\paragraph{Problem.}
A model carbon film covers the plane $z=0$ beneath an H$_2$ afterglow at temperature $T=500\,\mathrm{K}$ and pressure $p=200\,\mathrm{Pa}$. The density of H atoms, of mass $m=1.008\,\mathrm{amu}$, is held at $n_0=1.0 \times 10^{20}\,\mathrm{m^{-3}}$ at the distance $L=0.03\,\mathrm{m}$ from the film. The assumed parameters of the model are the diffusion coefficient of H in H$_2$, $D=0.2\,\mathrm{m^2\,s^{-1}}$; the probability $g=0.01$ that an atom striking the film is lost from the gas; the density of carbon atoms in the film, $n_s=1.0 \times 10^{29}\,\mathrm{m^{-3}}$; and a single product, CH$_4$, which takes $x=4$ H atoms per carbon atom.

(a) Derive the reacting flux and find the etch rate when all lost atoms form product.

(b) Find the largest rate that any $g$ permits, and the selectivity over a second film with an assumed $g_2=0.001$ and the same $x$ and $n_s$, each film being etched alone.

(c) Find the rate of the first film if it also recombines incident atoms to H$_2$ with an assumed probability $g_r=0.02$, the probability of forming product remaining $g$.

\paragraph{Solution: the premises and the sign.}
The H$_2$ is at rest and shares one temperature with the film. The atoms are dilute in it, are neither created nor destroyed in the gap, and have a free path short compared with $L$. The state is steady and varies along $z$ alone. The loss probability is independent of velocity and flux, ions play no part, and the product leaves without redeposition. The $z$ axis points into the gas, and $\Gamma$ is the net flux of atoms \emph{toward} the film. All numerical results belong to this model.

\paragraph{On the gas term: counting impacts needs more than Fick's law.}
Let $f(z,c)$ be the distribution of the atoms in the velocity component $c$ along $z$, with density $n=\int f\,dc$. We model collisions with H$_2$ as a relaxation toward the Maxwellian $\phi$ at a constant frequency $\nu$:
\begin{equation}\label{eq:kin}
c\,\frac{\partial f}{\partial z}=-\nu\,(f-n\phi),\qquad
\phi=\frac{e^{-c^2/2\sigma^2}}{\sqrt{2\pi}\,\sigma},\qquad
\sigma^2=\frac{k_BT}{m}.
\end{equation}
Integration over $c$ shows that $\Gamma$ is independent of $z$. For a profile of constant slope $n'$, substitution shows that $f=\phi\,(n-cn'/\nu)$ solves Eq.~\eqref{eq:kin}. Its first moment is Fick's law, $\Gamma=-\int cf\,dc=Dn'$, with $D=\sigma^2/\nu$. Hence
\begin{equation}\label{eq:f}
f(z,c)=\phi(c)\left[n(z)-\frac{c\,\Gamma}{\sigma^2}\right].
\end{equation}
If $n_w$ is the value of the linear profile at $z=0$, the density drop across the gap is
\begin{equation}\label{eq:gas}
n_0-n_w=\frac{L}{D}\,\Gamma .
\end{equation}

\paragraph{On the incident flux: it exceeds $n_wv/4$.}
One more premise closes the problem. We keep the form \eqref{eq:f} down to the surface and impose the surface condition on the integrated one-way fluxes, rather than at each velocity. With the mean thermal speed $v=\sqrt{8k_BT/\pi m}$, the half-range moments are $\int_0^\infty c\phi\,dc=\sigma/\sqrt{2\pi}=v/4$ and $\int_0^\infty c^2\phi\,dc=\sigma^2/2$. At $z=0$ they give
\begin{equation}\label{eq:in}
\Gamma_{\mathrm{in}}=\int_{-\infty}^{0}(-c)f\,dc=\frac{n_wv}{4}+\frac{\Gamma}{2},
\qquad
\Gamma_{\mathrm{out}}=\int_{0}^{\infty}cf\,dc=\frac{n_wv}{4}-\frac{\Gamma}{2}.
\end{equation}
Half of the net flux is thus an excess of arriving atoms, and half is a deficit of departing ones.

\paragraph{On the factor $1-g/2$.}
The probability $g$ is defined per impact, so $\Gamma=g\,\Gamma_{\mathrm{in}}$. By Eq.~\eqref{eq:in}, $\Gamma$ then stands on both sides: $\Gamma=gn_wv/4+g\Gamma/2$. Collecting terms,
\begin{equation}\label{eq:wall}
n_w=\frac{4(1-g/2)}{gv}\,\Gamma .
\end{equation}
For $g=1$ this gives $n_w=2\Gamma/v$ and $\Gamma_{\mathrm{out}}=0$, as required of a surface that returns no atoms.

\paragraph{On the word ``series''.}
The same $\Gamma$ crosses the gap and disappears at the film, and both Eq.~\eqref{eq:gas} and Eq.~\eqref{eq:wall} are linear in it. Adding them eliminates $n_w$:
\begin{equation}\label{eq:law}
\Gamma=\frac{n_0}{R_d+R_w},\qquad
R_d=\frac{L}{D},\qquad
R_w=\frac{4(1-g/2)}{gv}.
\end{equation}
Each resistance is a density divided by a flux and has the unit $\mathrm{s\,m^{-1}}$. The data give $v=3241\,\mathrm{m\,s^{-1}}$, so that
\begin{equation}
R_d=\frac{0.03\,\mathrm{m}}{0.2\,\mathrm{m^2\,s^{-1}}}=0.150\,\mathrm{s\,m^{-1}},
\end{equation}
\begin{equation}
R_w=\frac{4\,(1-0.01/2)}{0.01\times 3241\,\mathrm{m\,s^{-1}}}=0.123\,\mathrm{s\,m^{-1}},
\end{equation}
\begin{equation}
\Gamma=\frac{1.0 \times 10^{20}\,\mathrm{m^{-3}}}{0.273\,\mathrm{s\,m^{-1}}}=3.67 \times 10^{20}\,\mathrm{m^{-2}\,s^{-1}}.
\end{equation}
The density at the film is $n_w=R_w\Gamma=4.50 \times 10^{19}\,\mathrm{m^{-3}}$.

\paragraph{On turning a flux into a speed: part (a).}
In a time $dt$ a unit area consumes $\Gamma\,dt$ H atoms. If all form product, it loses $\Gamma\,dt/x$ carbon atoms, which occupied a thickness $\Gamma\,dt/(xn_s)$. The etch rate is therefore
\begin{equation}\label{eq:rate}
u=\frac{\Gamma}{xn_s}
=\frac{3.67 \times 10^{20}\,\mathrm{m^{-2}\,s^{-1}}}{4\times 1.0 \times 10^{29}\,\mathrm{m^{-3}}}
=0.916\,\mathrm{nm\,s^{-1}}.
\end{equation}
Putting $n_0$ in place of $n_w$ in Eq.~\eqref{eq:wall} would overstate this rate by the factor $1+R_d/R_w=2.22$.

\paragraph{On how small a $g$ lets diffusion dominate: part (b).}
Since $R_w=4/(gv)-2/v$, the two resistances are equal at
\begin{equation}
g^*=\frac{4}{vL/D+2}=0.00819.
\end{equation}
The given $g$ exceeds $g^*$, so the gas term is the larger one although $g\ll1$. As $g$ rises to 1, $R_w$ falls steadily to $2/v$, and the rate reaches its largest value,
\begin{equation}
u_{\max}=\frac{n_0}{xn_s\,(L/D+2/v)}=1.66\,\mathrm{nm\,s^{-1}}.
\end{equation}
Making every impact reactive thus multiplies the rate by $1.81$, which is less than a doubling.

How far can a more reactive surface speed up the etching? The plot shows $u$ against $g$ at fixed $T=500\,\mathrm{K}$, $n_0=1.0 \times 10^{20}\,\mathrm{m^{-3}}$ and $R_d=0.150\,\mathrm{s\,m^{-1}}$, together with the rate $n_0/(xn_sR_w)$ that an undepleted gas would give. Well below $g^*=0.00819$ the two agree and grow in proportion to $g$, whereas above it diffusion limits the supply and $u$ levels off toward $u_{\max}=1.66\,\mathrm{nm\,s^{-1}}$.

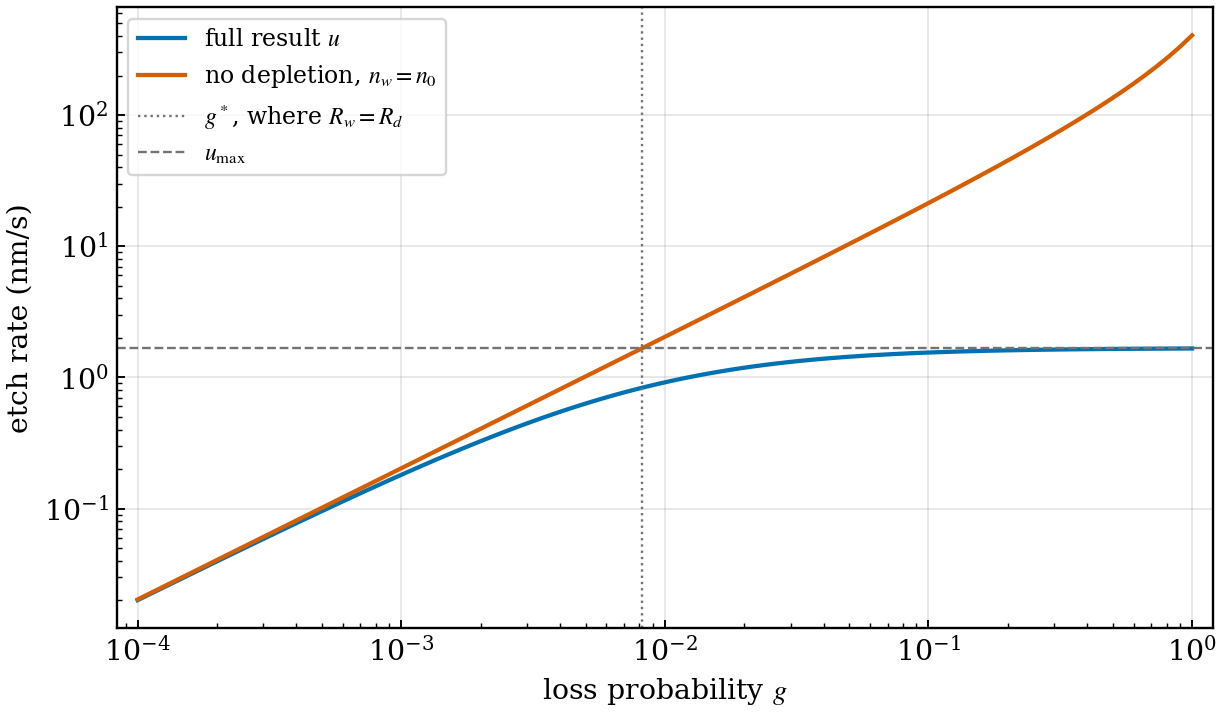

\paragraph{On selectivity: the shared resistance reduces it.}
The second film has $R_{w2}=1.23\,\mathrm{s\,m^{-1}}$ and etches at $u_2=0.181\,\mathrm{nm\,s^{-1}}$. With equal $x$ and $n_s$ the selectivity is
\begin{equation}
S=\frac{u}{u_2}=\frac{R_d+R_{w2}}{R_d+R_w}=5.07.
\end{equation}
At equal surface densities it would be $R_{w2}/R_w=10.0$. The more reactive film depletes its own supply more strongly, and $S\to1$ as $R_d\to\infty$.

\paragraph{On atoms that are lost without etching: part (c).}
The density profile responds to the total loss probability $g_t=g+g_r=0.0300$, which replaces $g$ in Eq.~\eqref{eq:law}. The lost flux rises to $\Gamma_t=5.25 \times 10^{20}\,\mathrm{m^{-2}\,s^{-1}}$, of which the fraction $g/g_t$ forms product. Hence
\begin{equation}
u_r=\frac{g}{g_t}\,\frac{\Gamma_t}{xn_s}
=\frac{g\,n_0}{xn_s\left[4/v+g_t\,(L/D-2/v)\right]}
=0.437\,\mathrm{nm\,s^{-1}}.
\end{equation}
For $L/D>2/v$, as here, the denominator grows with $g_t$. Recombination then lowers the etch rate even though the film consumes more atoms.

\paragraph{On the weight of the $g/2$ term.}
Define the free path as $\lambda=v/\nu=vD/\sigma^2$, which is $0.157\,\mathrm{mm}$ here. Dropping $g/2$ from Eq.~\eqref{eq:law} adds $2/v$ to the total resistance and gives a smaller flux $\Gamma_0$. With $v^2=8\sigma^2/\pi$,
\begin{equation}
\frac{\Gamma}{\Gamma_0}-1=\frac{2/v}{R_d+R_w}<\frac{2D}{vL}=\frac{\pi}{4}\,\frac{\lambda}{L}.
\end{equation}
The difference is $0.226\,\%$ in part (a) and stays below the bound of $0.411\,\%$ for any $g$, although the term halves $R_w$ at $g=1$.

\paragraph{On checking the premises against the data.}
The H$_2$ density is $p/k_BT=2.90 \times 10^{22}\,\mathrm{m^{-3}}$, so the atoms make up $0.345\,\%$ of the gas and are dilute. The free path is short, $\lambda/L=0.00524$. During the diffusion time $t_D=L^2/D=4.50\,\mathrm{ms}$ the surface recedes by a fraction of the gap that follows from Eqs.~\eqref{eq:gas} and \eqref{eq:rate}:
\begin{equation}
\frac{u\,t_D}{L}=\frac{n_0-n_w}{xn_s}=1.37 \times 10^{-10}.
\end{equation}
Because the solid is so much denser than the atomic gas, the boundary is effectively fixed on the time scale of diffusion, as the steady profile requires.